## How does the arrest height respond?

A silicon-germanium fin 20 nm wide runs along $[110]$ and has vertical $(1\bar10)$ sidewalls. Its lower part is crystalline, and the amorphous part above is 40 nm high. A flat (001) front starts at height $z=0$ and moves up at an assumed speed $v=$ 0.1 nm/s. Three changes are made, one at a time:

1. The fin is widened to 30 nm.
2. The front speed is raised to 0.2 nm/s.
3. One sidewall no longer pins the front.

What happens to the arrest height $h$ and to the regrown cross-section $A$ above $z=0$?

**Premises.** The alloy is cubic and unstrained, and the fin is uniform along its axis. The front is pinned at both sidewalls at $z=0$. One immobile {111} facet joins each pinned edge to the moving (001) terrace. No crystal nucleates elsewhere.

### The starting case

*Which way do the facets lean, and how steeply?*

The planes $(1\bar11)$ and $(\bar111)$ contain the fin axis. The first cuts the cross-section along

$$[1\bar11]\times[110]=[\bar112].$$

This direction rises by 2 for a horizontal run of $\sqrt2$, so its slope is $\sqrt2$. The second facet is its mirror image. Both lean inward, and each takes $z/\sqrt2$ from the terrace, whose width becomes

$$w(z)=W-\sqrt2\,z .$$

Growth stops when $w=0$:

$$h=\frac{W}{\sqrt2},\qquad A=\int_0^h w\,dz=\frac{W^2}{2\sqrt2}.$$

The terrace reaches the ridge of this roof after $t=h/v$. For the starting fin, $h=$ 14.1 nm, $A=$ 141 nm² and $t=$ 141 s.

### Change 1: a wider fin

*Predict: do $h$ and $A$ grow by the same factor?*

**Reasoning.** The facet slope is fixed, so the wider roof is an enlarged copy of the first. Lengths grow with $W$ and areas with $W^2$.

**Calculation.** The width grows by 3/2, so $h$ grows by 3/2 to 21.2 nm, and $A$ grows by 9/4 to 318 nm².

### Change 2: a faster front

*Predict: does a faster terrace climb higher before the facets meet?*

**Reasoning.** The facets lie in fixed planes. Speed sets when the terrace reaches their intersection, and the planes set where that is.

**Calculation.** With $z=vt$, the terrace vanishes at $t=W/(\sqrt2\,v)$. The height $vt=W/\sqrt2$ no longer contains $v$. Doubling the speed leaves $h$ and $A$ unchanged and halves the time to 70.7 s.

### Change 3: one sidewall released

At the released wall the terrace now slides upward freely and forms no facet.

*Predict: does the crystal end higher or lower, and by what factor?*

**Reasoning.** One facet consumes the terrace instead of two. The width shrinks half as fast with height, so the crystal ends twice as high.

**Calculation.** Now $w(z)=W-z/\sqrt2$, which gives

$$h=\sqrt2\,W,\qquad A=\int_0^{\sqrt2 W}\!\left(W-\frac{z}{\sqrt2}\right)dz=\frac{W^2}{\sqrt2}.$$

Both double, to 28.3 nm and 283 nm². The ridge now lies on the released wall, still below the top of the amorphous part.

### Check your predictions

| Case | $h$ (nm) | $A$ (nm²) | $t$ (s) |
|---|---:|---:|---:|
| Starting fin | 14.1 | 141 | 141 |
| Wider fin | 21.2 | 318 | 212 |
| Faster front | 14.1 | 141 | 70.7 |
| One wall released | 28.3 | 283 | 283 |

The times rest on the assumed speeds; the heights and areas do not.

Changes 1 to 3 are compared here through the terrace width $w$ as a function of height $z$, with $W=$ 30 nm for the wider fin and 20 nm otherwise. Each line reaches zero at the arrest height $h$, and the area under it is $A$. Widening the fin shifts the line without changing its slope, releasing a wall halves the slope, and a faster front leaves the line where it was.

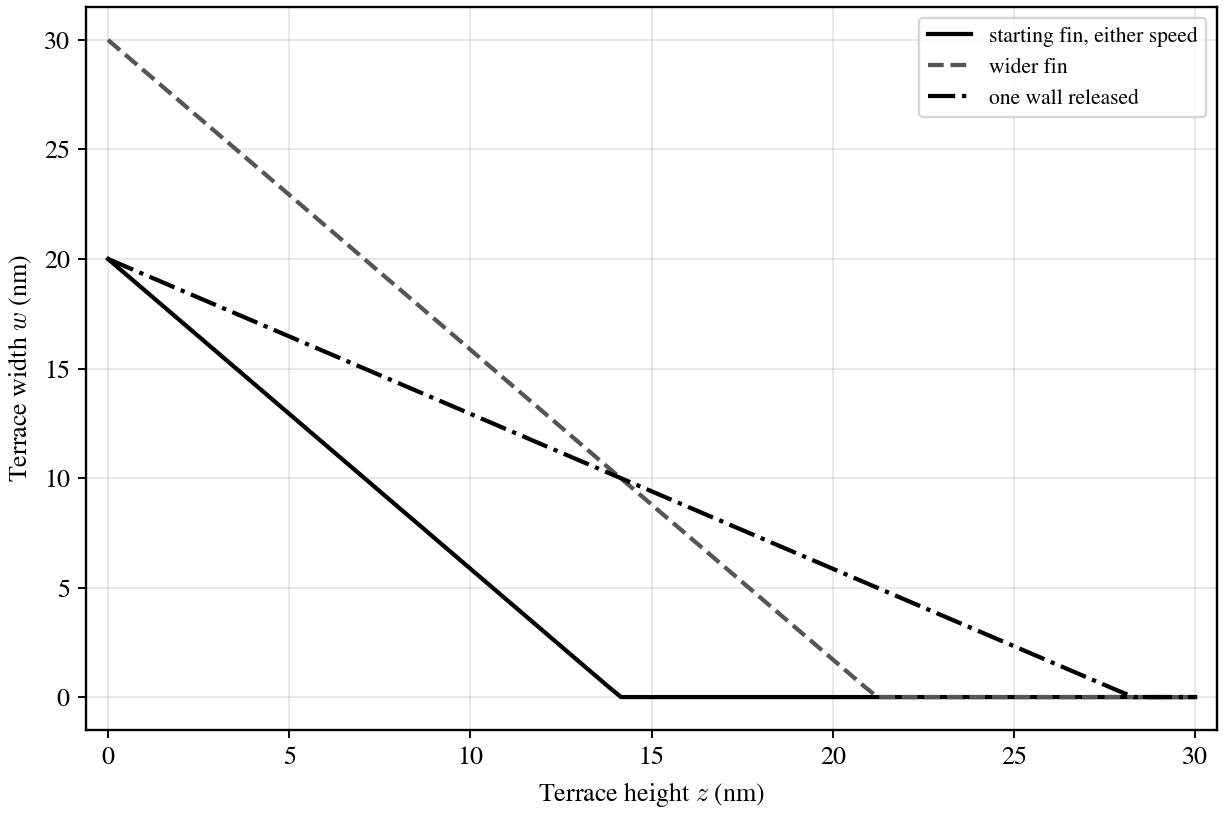

